# Variational bound and interlacing of tight-binding bands

A tight-binding calculation replaces the space of all Bloch functions at a wave vector $\mathbf k$ by the span of $M$ Bloch sums. Its $M$ roots bound the lowest $M$ bands from above, and enlarging the basis moves the roots in a restricted way. Both statements follow from counting linear conditions.

## Premises

**P1. Hamiltonian.** One electron moves in a real, bounded, lattice-periodic potential,
$$H=-\frac{\hbar^2}{2m}\nabla^2+V(\mathbf r).$$
Spin-orbit coupling is left out. At fixed $\mathbf k$, $H$ acts on the space $\mathcal H_{\mathbf k}$ of functions with $\psi(\mathbf r+\mathbf R)=e^{i\mathbf k\cdot\mathbf R}\psi(\mathbf r)$ for every lattice vector $\mathbf R$. The inner product is the integral over one primitive cell. There $H$ is self-adjoint and bounded below, and its spectrum is discrete. Its eigenvalues, repeated according to degeneracy, are the bands
$$\varepsilon_1(\mathbf k)\le\varepsilon_2(\mathbf k)\le\dots,$$
and its orthonormal eigenfunctions $u_1,u_2,\dots$ are complete.

**P2. Basis.** Each orbital $\varphi_j$ defines a Bloch sum
$$\chi_j(\mathbf r)=\sum_{\mathbf R}e^{i\mathbf k\cdot\mathbf R}\varphi_j(\mathbf r-\mathbf R).$$
The orbitals are smooth, and they and their derivatives decay fast enough for the sums to converge to functions in the domain of $H$. The $M$ Bloch sums are linearly independent at the $\mathbf k$ considered. Their span is $\mathcal V_M$.

**P3. Integrals.** The matrices
$$H_{ij}=\langle\chi_i|H|\chi_j\rangle,\qquad S_{ij}=\langle\chi_i|\chi_j\rangle$$
are evaluated exactly, with every lattice vector and the full potential included.

## Roots and the Rayleigh quotient

The tight-binding energies at $\mathbf k$ are the roots of
$$\sum_j\left(H_{ij}-E\,S_{ij}\right)c_j=0. \tag{1}$$
Linear independence makes $S$ positive definite, so $S^{-1/2}$ exists. Multiplying (1) by it gives the ordinary eigenvalue problem of the Hermitian matrix $S^{-1/2}HS^{-1/2}$. There are therefore $M$ real roots,
$$E_1^{(M)}\le E_2^{(M)}\le\dots\le E_M^{(M)},$$
and the corresponding functions $\psi_n=\sum_jc_j^{(n)}\chi_j$ can be chosen such that
$$\langle\psi_m|\psi_n\rangle=\delta_{mn},\qquad \langle\psi_m|H|\psi_n\rangle=E_n^{(M)}\delta_{mn}. \tag{2}$$

For a nonzero $\psi$ in the domain of $H$, define
$$\mathcal R[\psi]=\frac{\langle\psi|H|\psi\rangle}{\langle\psi|\psi\rangle}.$$
If $\psi=\sum_na_n\psi_n$ lies in $\mathcal V_M$, equation (2) gives
$$\mathcal R[\psi]=\frac{\sum_nE_n^{(M)}|a_n|^2}{\sum_n|a_n|^2}. \tag{3}$$
This is a weighted mean of the roots. Expansion in the eigenfunctions of $H$ gives likewise
$$\mathcal R[\psi]=\frac{\sum_n\varepsilon_n|\langle u_n|\psi\rangle|^2}{\sum_n|\langle u_n|\psi\rangle|^2}. \tag{4}$$

A weighted mean lies between the smallest and the largest value that enters it. The proofs also use one fact of linear algebra: $p$ homogeneous linear equations in more than $p$ unknowns have a nonzero solution.

## The upper bound

Fix $n\le M$ and consider
$$\psi=\sum_{m=1}^{n}a_m\psi_m.$$
Require $\langle u_l|\psi\rangle=0$ for $l=1,\dots,n-1$. These are $n-1$ homogeneous equations in $n$ unknowns, so a nonzero $\psi$ exists. Two estimates apply to it.

- Only the roots up to $E_n^{(M)}$ enter (3), hence $\mathcal R[\psi]\le E_n^{(M)}$.
- Only the bands from $\varepsilon_n$ upward enter (4), hence $\mathcal R[\psi]\ge\varepsilon_n$.

Together,
$$\boxed{\;\varepsilon_n(\mathbf k)\le E_n^{(M)}(\mathbf k),\qquad n=1,\dots,M.\;} \tag{5}$$
The index $n$ counts all eigenvalues of $H$ at this $\mathbf k$ from the bottom.

## Interlacing

Add one orbital per primitive cell, with a Bloch sum $\chi_{M+1}$ that is linearly independent of the others. Then $\mathcal V_M\subset\mathcal V_{M+1}$. Let $\psi_n$ denote the functions of the smaller basis and $\psi_n'$ those of the larger one, each set obeying (2) with its own roots.

**Lower inequality.** Take a combination of $\psi_1,\dots,\psi_n$ and require it to be orthogonal to $\psi_1',\dots,\psi_{n-1}'$. A nonzero solution $\psi$ exists, since there are $n$ unknowns and $n-1$ equations. Equation (3) in the smaller basis gives $\mathcal R[\psi]\le E_n^{(M)}$. The same function lies in $\mathcal V_{M+1}$, where (3) gives $\mathcal R[\psi]\ge E_n^{(M+1)}$. Therefore $E_n^{(M+1)}\le E_n^{(M)}$.

**Upper inequality.** Let $\tilde\chi$ be the normalised part of $\chi_{M+1}$ that is orthogonal to $\mathcal V_M$. A function in $\mathcal V_{M+1}$ belongs to $\mathcal V_M$ exactly when it is orthogonal to $\tilde\chi$. Take a combination of $\psi_1',\dots,\psi_{n+1}'$ and require it to be orthogonal to $\tilde\chi$ and to $\psi_1,\dots,\psi_{n-1}$. These are $n$ equations in $n+1$ unknowns, so a nonzero solution $\psi$ exists. Equation (3) in the larger basis gives $\mathcal R[\psi]\le E_{n+1}^{(M+1)}$. Since $\psi$ lies in $\mathcal V_M$ and has no component along the first $n-1$ functions there, $\mathcal R[\psi]\ge E_n^{(M)}$.

Hence
$$\boxed{\;E_n^{(M+1)}\le E_n^{(M)}\le E_{n+1}^{(M+1)},\qquad n=1,\dots,M.\;} \tag{6}$$
Adding $d$ independent orbitals one after another and applying (6) each time gives
$$E_n^{(M+d)}\le E_n^{(M)}\le E_{n+d}^{(M+d)}. \tag{7}$$

## When a root stays in place

In the orthonormal basis $\psi_1,\dots,\psi_M,\tilde\chi$ the enlarged Hamiltonian has the old roots on its diagonal, bordered by
$$v_m=\langle\psi_m|H|\tilde\chi\rangle,\qquad \eta_0=\langle\tilde\chi|H|\tilde\chi\rangle.$$
Expansion of the determinant along the border gives the characteristic polynomial
$$D(E)=(E-\eta_0)\prod_m\left(E-E_m^{(M)}\right)-\sum_m|v_m|^2\prod_{l\ne m}\left(E-E_l^{(M)}\right). \tag{8}$$
At an old root,
$$D\!\left(E_n^{(M)}\right)=-|v_n|^2\prod_{l\neq n}\left(E_n^{(M)}-E_l^{(M)}\right).$$
If $v_n=0$, the old root is also a root of the larger problem. If $v_n\ne0$ and $E_n^{(M)}$ is nondegenerate in the smaller basis, it is not a root of the larger problem, and both inequalities in (6) are strict for this $n$.

## Separation by symmetry

Let the space group be symmorphic, and let the span of the basis be invariant under the group of $\mathbf k$. The operations of this group commute with $H$. Consequently $\mathcal H_{\mathbf k}$ splits into orthogonal subspaces $\mathcal H^{\alpha r}$, where $\alpha$ labels an irreducible representation and $r$ one of its $d_\alpha$ rows. $H$ maps each subspace into itself and has the same eigenvalues in all rows of one $\alpha$. The basis can be chosen symmetry-adapted, with $M_\alpha$ functions in each row, and (1) then splits into separate blocks.

Within $\mathcal H^{\alpha r}$ the restricted $H$ is again self-adjoint and bounded below, with a discrete spectrum and complete eigenfunctions. The proofs of (5) and (6) therefore apply within each subspace. With $n$ counted inside $\alpha$,
$$\varepsilon_n^{\alpha}\le E_n^{\alpha,(M_\alpha)},\qquad E_n^{\alpha,(M_\alpha+1)}\le E_n^{\alpha,(M_\alpha)}\le E_{n+1}^{\alpha,(M_\alpha+1)}. \tag{9}$$
The step from $M_\alpha$ to $M_\alpha+1$ adds one complete set of $d_\alpha$ partner functions. It leaves the roots of every other representation unchanged. In the count over all representations it obeys (7) with $d=d_\alpha$.

## Illustration: s versus sp basis at N in a model of bcc lithium

**Symmetry.** Let $a$ be the cubic lattice parameter, and use the axes $\xi=(x+y)/\sqrt2$, $\eta=(x-y)/\sqrt2$ and $z$. The point N is
$$\mathbf k_N=\frac{\pi}{a}(1,1,0).$$
The mirrors $\eta\to-\eta$ and $z\to-z$ leave $\mathbf k_N$ in place. The mirror $\xi\to-\xi$ turns it into $-\mathbf k_N$, which differs from $\mathbf k_N$ by the reciprocal-lattice vector $(2\pi/a)(1,1,0)$. These three mirrors generate the group of $\mathbf k_N$, and its representations are labelled by three signs. With one atom per primitive cell, a Bloch sum at N carries the signs of its orbital:

- s: $(+,+,+)$
- $p_\xi$: $(-,+,+)$
- $p_\eta$: $(+,-,+)$
- $p_z$: $(+,+,-)$

The four orbitals belong to four different representations, so s and p do not mix at N. Under inversion, the product of the three mirrors, s is even and the p orbitals are odd.

**Model.** The valence electron moves in the potential
$$V=4V_1\left(\cos X\cos Y+\cos Y\cos Z+\cos Z\cos X\right),\qquad (X,Y,Z)=\frac{2\pi}{a}(x,y,z),$$
with atoms at the lattice points. Its average is zero, which fixes the zero of energy. Written in exponentials, it has the coefficient $V_1$ for each of the twelve reciprocal-lattice vectors of type $(2\pi/a)(1,1,0)$. The orbitals are
$$\varphi_s=e^{-r^2/2w^2},\qquad \varphi_\mu=\mu\,e^{-r^2/2w^2}\quad(\mu=\xi,\eta,z).$$
The assumed parameters are $a=$ 3.5 Å, $V_1=$ 1.0 eV and $w=$ 1.5 Å. The energies below are those of this model.

**Integrals.** The plane waves at N have wave vectors $\mathbf q=\mathbf k_N+\mathbf G$ with components
$$q_\xi=\frac{\sqrt2\,\pi}{a}u,\quad q_\eta=\frac{\sqrt2\,\pi}{a}v,\quad q_z=\frac{2\pi}{a}l,$$
$$u=2n_1+1+n_3,\quad v=2n_2+n_3,\quad l=n_3,$$
where $n_1,n_2,n_3$ are integers. Their kinetic energy is
$$\frac{\hbar^2q^2}{2m}=E_NT,\qquad E_N=\frac{\pi^2\hbar^2}{ma^2},\qquad T=u^2+v^2+2l^2.$$
Here $E_N=$ 6.14 eV. Two waves are coupled by $V_1$ when
$$(\Delta u)^2+(\Delta v)^2+2(\Delta l)^2=4.$$

The coefficient of a Bloch sum at $\mathbf q$ is proportional to the Fourier transform of its orbital. For these Gaussians, apart from constant factors,
$$f_s=e^{-\gamma T},\quad f_\xi=u\,e^{-\gamma T},\quad f_\eta=v\,e^{-\gamma T},\quad f_z=l\,e^{-\gamma T},\qquad \gamma=\frac{\pi^2w^2}{a^2}.$$
Since each orbital stands alone in its representation, its root is its Rayleigh quotient,
$$E_\mu=\frac{E_N\sum_{\mathbf q}T f_\mu(\mathbf q)^2+V_1\sum_{(\mathbf q,\mathbf q')}f_\mu(\mathbf q)f_\mu(\mathbf q')}{\sum_{\mathbf q}f_\mu(\mathbf q)^2}, \tag{10}$$
where $\mu$ now includes s and the double sum runs over ordered coupled pairs.

**Evaluation.** The sums are taken over the $6\times5\times5$ waves with $n_1=-3,\dots,2$ and $n_2,n_3=-2,\dots,2$. This set is invariant under $\mathbf q\to-\mathbf q$, so the cut functions keep their parity. They are themselves trial functions in the span of these waves, and the theorem applies to them. Diagonalising $H$ in all the waves of the set gives a third, larger basis that contains the cut sp basis. For each parity and each $n$, the exact band therefore lies at or below the plane-wave root, which in turn lies at or below the sp root.

| parity | $n$ within parity | s basis (eV) | sp basis (eV) | plane waves (eV) |
|---|---|---|---|---|
| even | 1 | 7.37 | 7.37 | 6.39 |
| odd | 1 | none | 5.14 | 4.95 |
| odd | 2 | none | 17.7 | 17.0 |
| odd | 3 | none | 19.4 | 19.2 |

The lowest odd root belongs to $p_\xi$. Adding this orbital to the s basis lowers the first root at N by 2.23 eV, and the old s root becomes the second root:
$$E_1^{(2)}=E_\xi<E_1^{(1)}=E_s=E_2^{(2)}.$$
The upper inequality in (6) is an equality here because $v_1=0$ by parity. The orbitals $p_\eta$ and $p_z$ then add two roots above $E_s$ and leave the first two in place.

Within the even representation the p orbitals bring no improvement. The exact lowest even level lies at or below the even plane-wave root, so $E_s$ exceeds it by at least 0.983 eV in both the s and the sp basis. As a bound on the lowest band of all, the s basis is too high by at least 2.43 eV. For the sp basis the corresponding minimum excess is 0.195 eV.

The s root $E_s$ is compared here with the lowest even and odd plane-wave roots as the orbital width $w$ varies, with $a=$ 3.5 Å and $V_1=$ 1.0 eV held fixed. Widening the orbital lowers $E_s$, but throughout the range shown it stays above the even plane-wave root, and the odd root lies lower still.

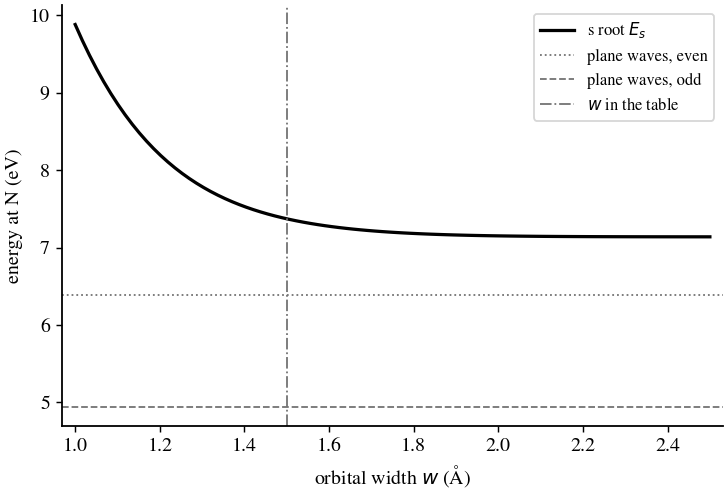

